\section*{Penetration depth under total external reflection: a two-mode model}

\subsection*{Premises}

Vacuum fills $z<0$. A homogeneous, nonmagnetic medium with $n_a$ atoms per unit volume fills $z>0$; its surface is flat and sharp. An s-polarised plane wave of vacuum wavelength $\lambda$, wave number $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$ arrives at grazing angle $\theta$, measured from the surface.

The atoms respond linearly, with forward scattering factor $f=f_1-if_2$, where $f_1>0$ and $f_2\ge 0$. The permittivity is taken as
\begin{equation}
\varepsilon=1-\frac{4\pi r_e n_a f}{k^2}=1-2\delta+2i\beta,
\qquad
\delta=\frac{r_e n_a\lambda^2 f_1}{2\pi},
\qquad
\beta=\eta\,\delta,
\label{eq:eps}
\end{equation}
with $\eta=f_2/f_1$ and the classical electron radius $r_e=e^2/(4\pi\varepsilon_0 m_e c^2)$. Assume $2\delta<1$.

Write the field as $E_y=u(z)\,e^{ikx\cos\theta}$. In the medium the Helmholtz equation becomes
\begin{equation}
u''+(q^2-U)\,u=0,
\qquad q=k\sin\theta,
\label{eq:wave}
\end{equation}
\begin{equation}
U=k^2(1-\varepsilon)=K^2(1-i\eta),
\qquad K^2=4\pi r_e n_a f_1 .
\label{eq:U}
\end{equation}
The factor $k^2$ cancels the $\lambda^2$ in $\delta$ and $\beta$. Intensity means $|u|^2$. The penetration depth $\Lambda$ is the distance over which it falls by $1/e$.

\subsection*{Two modes}

Reflection needs two modes: an inward wave of amplitude $A(z)$ and an outward wave of amplitude $B(z)$. Define them by
\begin{equation}
u=A+B,\qquad u'=iq\,(A-B).
\end{equation}
Both are continuous at $z=0$, because $u$ and $u'$ are. Substitution in \eqref{eq:wave}, with no term dropped, gives
\begin{equation}
\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}
=iM\begin{pmatrix}A\\B\end{pmatrix},
\qquad
M=\begin{pmatrix}q-g&-g\\ g&g-q\end{pmatrix},
\qquad g=\frac{U}{2q}.
\end{equation}
The coupling $g$ shifts each wave number and scatters each mode into the other.

Squaring gives $M^2=(q^2-2qg)\,\mathbf{1}$, and $M$ is traceless. Its eigenvalues are therefore $\pm p$, with
\begin{equation}
p^2=q^2-2qg=q^2-U.
\label{eq:p}
\end{equation}
At fixed $\theta$ and $f$, $q\propto1/\lambda$ and $g\propto\lambda$. Their product contains neither wavelength nor angle.

Define the critical angle $\theta_c$ and a reduced angle $s$ by
\begin{equation}
\sin\theta_c=\frac{K}{k}=\sqrt{2\delta},
\qquad s=\frac{q}{K}=\frac{\sin\theta}{\sin\theta_c}.
\end{equation}
Take $0<s<1$. The bounded solution is $e^{ipz}$ with $\mathrm{Im}\,p>0$. Its eigenvector fixes the reflection amplitude, and its eigenvalue fixes the depth:
\begin{equation}
r=\frac{B}{A}=\frac{q-p}{q+p},
\qquad
\Lambda=\frac{1}{2\,\mathrm{Im}\,p}.
\label{eq:r}
\end{equation}

\subsection*{Closed form}

Without absorption, $p=iK\sqrt{1-s^2}$. Then $|r|=1$: reflection is total. The depth is $\Lambda=\Lambda_0/\sqrt{1-s^2}$, where
\begin{equation}
\boxed{\;\Lambda_0=\frac{1}{2K}=\frac{1}{4\sqrt{\pi r_e n_a f_1}}\;}
\label{eq:L0}
\end{equation}
As $s\to0$, the surface intensity relative to the incident one, $|1+r|^2=4s^2$, vanishes, while the depth tends to $\Lambda_0$.

With absorption, $p^2=K^2(s^2-1+i\eta)$. Use $(\mathrm{Im}\,p)^2=(|p^2|-\mathrm{Re}\,p^2)/2$:
\begin{equation}
\frac{\Lambda}{\Lambda_0}
=\left[\frac{2}{\sqrt{(1-s^2)^2+\eta^2}+1-s^2}\right]^{1/2}.
\label{eq:full}
\end{equation}
Expansion in $s^2$ and $\eta^2$ gives
\begin{equation}
\frac{\Lambda}{\Lambda_0}=1+\frac{s^2}{2}-\frac{\eta^2}{8}+O(s^4,\,s^2\eta^2,\,\eta^4).
\label{eq:series}
\end{equation}
A finite angle lengthens the depth and absorption shortens it, each at second order.

\subsection*{Comparison with the general statement}

For a half-space of permittivity $\varepsilon$, Snell's law gives the normal wave number
\begin{equation}
k_z=k\sqrt{\varepsilon-\cos^2\theta}
=k\sqrt{\sin^2\theta-2\delta+2i\beta}.
\end{equation}
By \eqref{eq:U} and \eqref{eq:p}, $k_z=p$. For weak absorption, $\beta\ll\delta$, and grazing angle far below critical, $\sin^2\theta\ll2\delta$,
\begin{equation}
\Lambda\simeq\frac{\lambda}{4\pi\sqrt{2\delta}}
=\frac{1}{4\sqrt{\pi r_e n_a f_1}}.
\end{equation}
This is \eqref{eq:L0}, and the two conditions are $\eta\ll1$ and $s^2\ll1$. In this limit the wavelength enters through $f_1$ alone.

Special case: $Z$ free, undamped electrons per atom. Then $\varepsilon=1-\omega_p^2/\omega^2$, with $\omega_p^2=n_aZe^2/(\varepsilon_0m_e)$. Comparison with \eqref{eq:eps} gives $f=Z$. Hence $\Lambda_0=c/(2\omega_p)$, with no wavelength dependence left.

\subsection*{Numbers: a model carbon coating}

Treat the coating as a half-space at $\lambda=6.7$~nm. Assume $n_a=100$~nm$^{-3}$, $f_1=4$ and $f_2=0.2$. These are round model parameters, and the results are the model's.

They give $\delta=0.00805$, $\eta=0.050$, $K=0.119$~nm$^{-1}$ and $\theta_c=0.127$~rad. The limiting depth is $\Lambda_0=4.201$~nm. Equations \eqref{eq:r} and \eqref{eq:full} give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ (rad) & $s$ & $\Lambda$ (nm) & $\Lambda/\Lambda_0$ & $|r|^2$\\
\hline
0.01 & 0.0788 & 4.213 & 1.003 & 0.992\\
0.03 & 0.236 & 4.322 & 1.029 & 0.976\\
0.06 & 0.472 & 4.764 & 1.134 & 0.948\\
0.12 & 0.943 & 12.36 & 2.941 & 0.759\\
\hline
\end{tabular}
\end{center}

In the first row $\Lambda$ lies within 1\% of $\Lambda_0$, and the series \eqref{eq:series} gives the ratio 1.003. In the last row $s^2\ll1$ no longer holds, and $\Lambda$ exceeds $2\Lambda_0$.

The reduced angle $s$ runs in the figure from zero to just below the critical value $s=1$, with the full ratio $\Lambda/\Lambda_0$ of \eqref{eq:full} and the series \eqref{eq:series} drawn at fixed $\eta=0.050$ beside the lossless form $1/\sqrt{1-s^2}$. All three stay close to 1 at small $s$, but beyond $s\approx 1/2$ the series falls increasingly short. Absorption matters only near the critical angle, where the lossless depth diverges while the full depth stays finite.

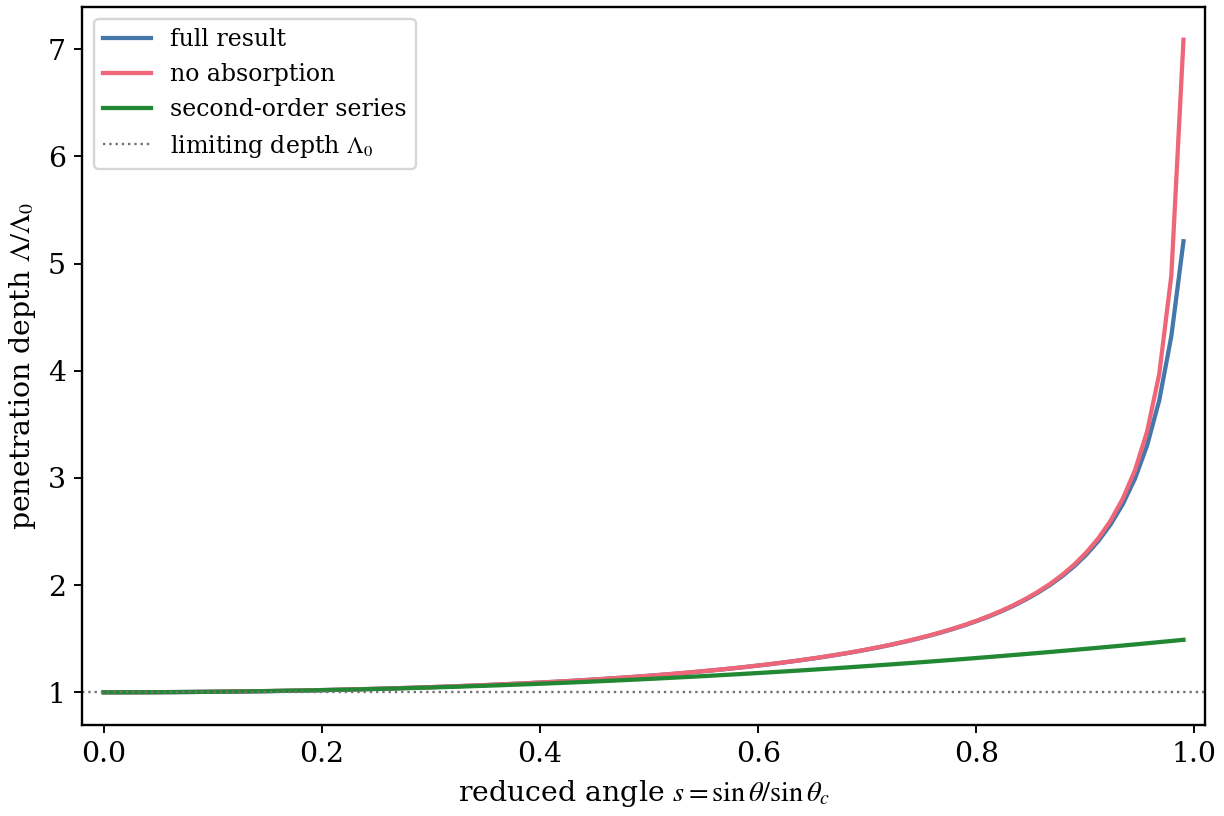

Now change the wavelength to 13.5~nm, holding $f$ fixed. Then $\delta$ grows by a factor 4.06 and $\theta_c$ becomes 0.259~rad, yet $\lambda/(4\pi\sqrt{2\delta})$ stays at 4.201~nm. At $\theta=0.01$~rad the full depth moves from 4.213~nm to 4.203~nm, because $s$ is smaller.

Change $f_1$ instead, to an assumed 3. Since $\Lambda_0\propto f_1^{-1/2}$, the limiting depth rises to 4.851~nm.